Dear colleague,

Suppose that you grow platinum by atomic layer deposition from an organoplatinum precursor and oxygen, and that a layer can still lose ligands to the oxygen after later cycles have covered it. In the problem below, three carbon readings then fix both the rate of removal and the number of doses that a layer receives.

THE PROBLEM

A cycle consists of a precursor pulse, a purge, an oxygen dose and a second purge. By the dose D I mean the oxygen pressure p integrated over the time of the exposure, in Pa s. Take a model film on a flat substrate, at fixed temperature, with four premises.

Premise 1. Every precursor pulse, from the first on, adds one layer, which I treat as a uniform slab whose thickness g is the growth per cycle. The layer brings N_L ligands per unit area, counted before oxygen reaches them. Neither g nor N_L depends on the dose or on the residue.

Premise 2. A ligand contains ν carbon atoms. It either leaves the film whole or stays in the layer in which it arrived, and the film has no other source or sink of carbon.

Premise 3. A layer is accessible as long as fewer than m layers lie on top of it, where m is a positive whole number. Once m layers cover it, it is buried, and its ligand content no longer changes.

Premise 4. In an accessible layer each ligand is removed at the rate kp, with the same constant k at every accessible depth and in every cycle. Nothing is removed during precursor pulses or purges.

As assumed parameters take g = 0.05 nm, ν = 5 and a platinum atom density n_Pt = 65 nm⁻³, independent of the residue. All numerical results are those of this model film. The oxygen pressure during every exposure is p = 10 Pa. Your three readings are made up for the exercise and given to two figures; each is a number of carbon atoms per unit volume in the buried part of a film.

Run 1. The exposure lasts t₁ = 1.5 s in every cycle, and you read c₁ = 5.0 × 10²⁰ cm⁻³.

Run 2. The exposure lasts t₂ = 2.0 s in every cycle, and you read c₂ = 6.7 × 10¹⁹ cm⁻³.

Run 3. You repeat run 1, but once in every P = 10 cycles you extend the exposure by 3.0 s. Averaged over whole periods of P layers, you read c₃ = 3.1 × 10²⁰ cm⁻³.

(a) Derive the steady concentration of buried ligands, and of buried carbon, for equal doses D.

(b) Find N_L and the product mk from runs 1 and 2.

(c) Find m and k separately from run 3.

(d) Find the dose that leaves y = 1 × 10⁻⁴ carbon atoms per platinum atom in the buried film.

(e) You stop after n = 400 complete cycles at that dose. Find the mean carbon concentration of the whole film, and the smallest closing oxygen dose that brings every layer to the target of (d) or below it.

THE SOLUTION

(a) The buried concentration

Follow one layer, and let N be the number of ligands per unit area that it still holds. While it is accessible, premise 4 gives

dN/dt = −k p(t) N.    (1)

Divide by N and integrate over one exposure. The left side becomes ln(N_after/N_before) and the right side becomes −kD, whatever the shape of the pressure pulse. The fraction of the ligands that survives one dose is therefore

q = exp(−kD).    (2)

With D in Pa s, the constant k has the unit (Pa s)⁻¹ and q is a pure number.

Now count the doses. The layer laid down in cycle i has no layer above it during the dose of that cycle, one during the next dose, and m − 1 during the dose of cycle i + m − 1. The precursor pulse of cycle i + m buries it. It thus receives m doses, that of its own cycle included. The surviving fractions multiply, so if D(i) denotes the dose of cycle i, the layer is buried with

N(i) = N_L exp{−k[D(i) + D(i+1) + … + D(i+m−1)]}    (3)

ligands per unit area. For equal doses the sum in square brackets is mD, and every buried layer holds N_L q^m ligands per unit area in a thickness g. Under premises 1 to 4 the steady number of ligands per unit volume is then

c_L = (N_L/g) exp(−mkD),    (4)

and the carbon concentration is ν times as large:

c = c₀ exp(−mkD), with c₀ = νN_L/g.    (5)

Here c₀ is the carbon supplied per unit volume of film. Equations (4) and (5) hold from the first buried layer on, since that layer too has received m doses.

You can check the count with a balance over one cycle, once the film has at least m layers. Just before a dose, the accessible layers hold N_L, N_L q, …, N_L q^(m−1) ligands per unit area, from the top down. The dose takes the fraction 1 − q from each, and so removes

N_L (1 − q)[1 + q + … + q^(m−1)] = N_L (1 − q^m).    (6)

The next precursor pulse buries N_L q^m. The removed and the buried ligands add up to the N_L that enter in each cycle.

(b) What the two uniform runs give

The doses are D₁ = pt₁ = 15 Pa s and D₂ = pt₂ = 20 Pa s. Write κ = mk. By (5), ln c falls linearly with D, with slope −κ, so that

κ = ln(c₁/c₂)/(D₂ − D₁) = 2.01/(5 Pa s) = 0.402 (Pa s)⁻¹.

Putting this back into (5) for run 1 gives

c₀ = c₁ exp(κD₁) = 5.0 × 10²⁰ cm⁻³ × exp(6.03) = 2.08 × 10²³ cm⁻³,

which is 208 nm⁻³. The ligand supply per cycle follows as

N_L = g c₀/ν = 0.05 nm × 208 nm⁻³/5 = 2.08 nm⁻².

Further readings of the buried carbon at other uniform doses cannot separate m from k, because (5) contains them through their product alone. A film with m accessible layers and constant k gives the same curve c(D) as a film with one accessible layer and constant mk.

(c) Separating m from k

In run 3 the extra dose is X = 10 Pa × 3.0 s = 30 Pa s. I define the two pure numbers

b = κX = 12.1 and r = c₃/c₁ = 0.620.

By (3), each extended exposure that a layer receives multiplies its residue by exp(−kX) = exp(−b/m).

First I exclude m ≥ P. In that case any m successive cycles contain at least a extended exposures, where a ≥ 1 is the whole part of m/P. Since m < (a + 1)P ≤ 2aP, the extra exponent ab/m exceeds b/(2P) for every layer. The ratio r would then lie below exp[−b/(2P)] = 0.547. Your ratio is larger than this bound, so m < P.

For m < P no layer receives two extended exposures. Each extended exposure reaches the m layers accessible at that moment, and the other P − m layers of the period keep the concentration c₁. The average over a period is

r = [(P − m) + m exp(−kX)]/P = 1 − (m/P)[1 − exp(−kX)].    (7)

As X grows without bound, r tends to 1 − m/P, the fraction of the layers that the extended exposures miss. For your finite X, substitute kX = b/m and rearrange:

m[1 − exp(−b/m)] = P(1 − r) = 3.80.    (8)

Treat m for a moment as a continuous variable. The derivative of the left side with respect to m is 1 − (1 + u) exp(−u), with u = b/m. It is positive, because exp(u) > 1 + u for u > 0, so (8) has at most one root. Solving numerically gives 3.995, and the nearest whole number is m = 4. For this value and its two neighbours, (7) at fixed κ predicts:

m = 3: c₃ = 3.53 × 10²⁰ cm⁻³
m = 4: c₃ = 3.10 × 10²⁰ cm⁻³
m = 5: c₃ = 2.72 × 10²⁰ cm⁻³

The middle value agrees with your reading to its two figures, and the neighbours do not. Hence

k = κ/m = 0.402 (Pa s)⁻¹/4 = 0.100 (Pa s)⁻¹,

and the oxygen acts on a region of thickness mg = 0.20 nm at the top of the model film.

(d) The dose for the target

The target concentration is

c* = y n_Pt = 1 × 10⁻⁴ × 65 nm⁻³ = 0.00650 nm⁻³ = 6.50 × 10¹⁸ cm⁻³.

Solving (5) for the dose gives

D* = ln(c₀/c*)/(mk) = 10.4/[0.402 (Pa s)⁻¹] = 25.8 Pa s.    (9)

At your pressure this is an exposure of t* = D*/p = 2.58 s per cycle. Each further reduction of the buried carbon by a factor of ten costs an additional (ln 10)/(mk) = 5.73 Pa s per cycle. By (9) the required dose varies as 1/m at fixed k and c₀, so a film with the same k and a single accessible layer would need 103 Pa s.

At D* the fraction surviving one dose is q = 0.0748. After the dose of its own cycle a layer therefore still holds c₀q = 1.55 × 10²² cm⁻³ of carbon. The m − 1 doses that it receives while covered lower this by the factor 1/q^(m−1) = 2390, down to c*. In the balance (6), the top layer accounts for N_L(1 − q) of the removed ligands, and the covered layers for the remaining N_L(q − q^m). The covered layers thus supply the share (q − q^m)/(1 − q^m) = 7.48 % of the carbon that leaves in a cycle, and the removal of this share produces the whole of that factor.

The plot below shows the carbon concentration c₀ exp(−jkD) of a layer after j = 1 to 4 equal doses against the dose D, with c₀ = 2.08 × 10²³ cm⁻³ and k = 0.100 (Pa s)⁻¹ held fixed. The steepest line is the buried concentration (5), which passes through your readings from runs 1 and 2 and meets the target at D* = 25.8 Pa s. At that dose the other three lines still lie above the target, each a factor 1/q = 13.4 higher than the one beneath it.

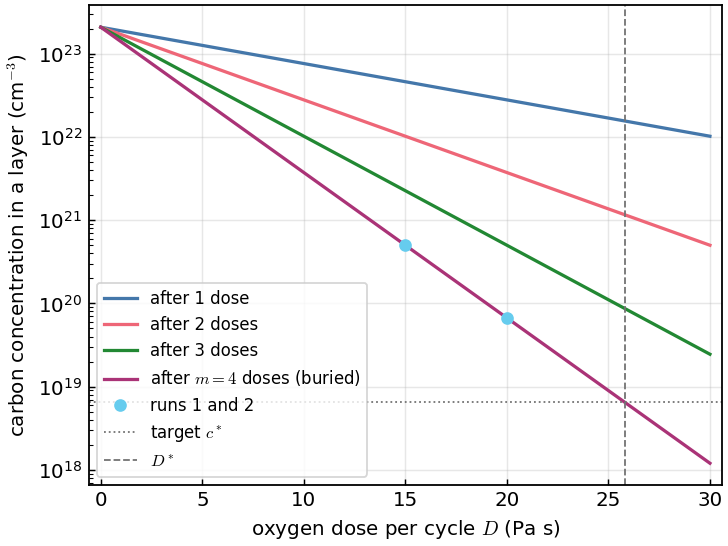

(e) The finished film

Number the layers from the top, j = 1, 2, …, n, with n ≥ m. When you stop after the dose of cycle n, layer j has received j doses if j ≤ m, and m doses otherwise. Its carbon concentration is c₀q^j in the first case and c₀q^m in the second. At the dose D* the profile is:

j = 1: 1.55 × 10²² cm⁻³
j = 2: 1.16 × 10²¹ cm⁻³
j = 3: 8.69 × 10¹⁹ cm⁻³
j ≥ 4: 6.50 × 10¹⁸ cm⁻³

Adding the layers gives the number S of carbon atoms per unit area of the whole film:

S = νN_L [q + q² + … + q^m + (n − m)q^m].    (10)

The geometric sum equals q(1 − q^m)/(1 − q). With the film thickness L = ng, and with νN_L q^m = gc from (5), equation (10) becomes

S = cL + S₀, with S₀ = νN_L [q(1 − q^m)/(1 − q) − m q^m].    (11)

The excess S₀ is νN_L times the sum of q^j − q^m over j = 1, …, m. It vanishes for m = 1, is positive for m > 1 at any nonzero finite dose, and does not depend on n. If you plot S against L for films of at least m layers, you therefore get a straight line with slope c and intercept S₀. The mean concentration is

c_mean = S/L = c + S₀/L.    (12)

For your film L = 400 × 0.05 nm = 20 nm, and

S₀ = 10.4 nm⁻² × 0.0807 = 0.839 nm⁻².

Equation (12) then gives

c_mean = 0.00650 nm⁻³ + (0.839 nm⁻²)/(20 nm) = 0.0484 nm⁻³,

or 4.84 × 10¹⁹ cm⁻³. This is 7.45 times the target, although every buried layer meets the target. The two terms of (12) are equal at L = S₀/c* = 129 nm; your film is thinner than that, so the excess at the top holds most of its carbon.

Now give a closing dose Y with no further precursor pulse. No layer is added, so by premise 3 the same m layers stay accessible, and layer j ≤ m ends with the total dose jD* + Y. The top layer has the smallest total. It reaches c* when D* + Y = mD*, so the smallest closing dose that brings every layer to the target or below it is

Y = (m − 1)D* = 77.4 Pa s,    (13)

an exposure of Y/p = 7.74 s. This dose multiplies the first m terms of (10) by exp(−kY) = q^(m−1) and leaves the buried term unchanged. Dividing the new sum by L gives

c_mean = (c*/n)[n − m + (1 − q^m)/(1 − q)] = 6.45 × 10¹⁸ cm⁻³,    (14)

which lies below the target. You thus meet the target throughout the 20 nm model film with 2.58 s of oxygen in each of the 400 cycles and one closing exposure of 7.74 s, which lengthens the total oxygen time by the fraction (m − 1)/n = 0.75 %.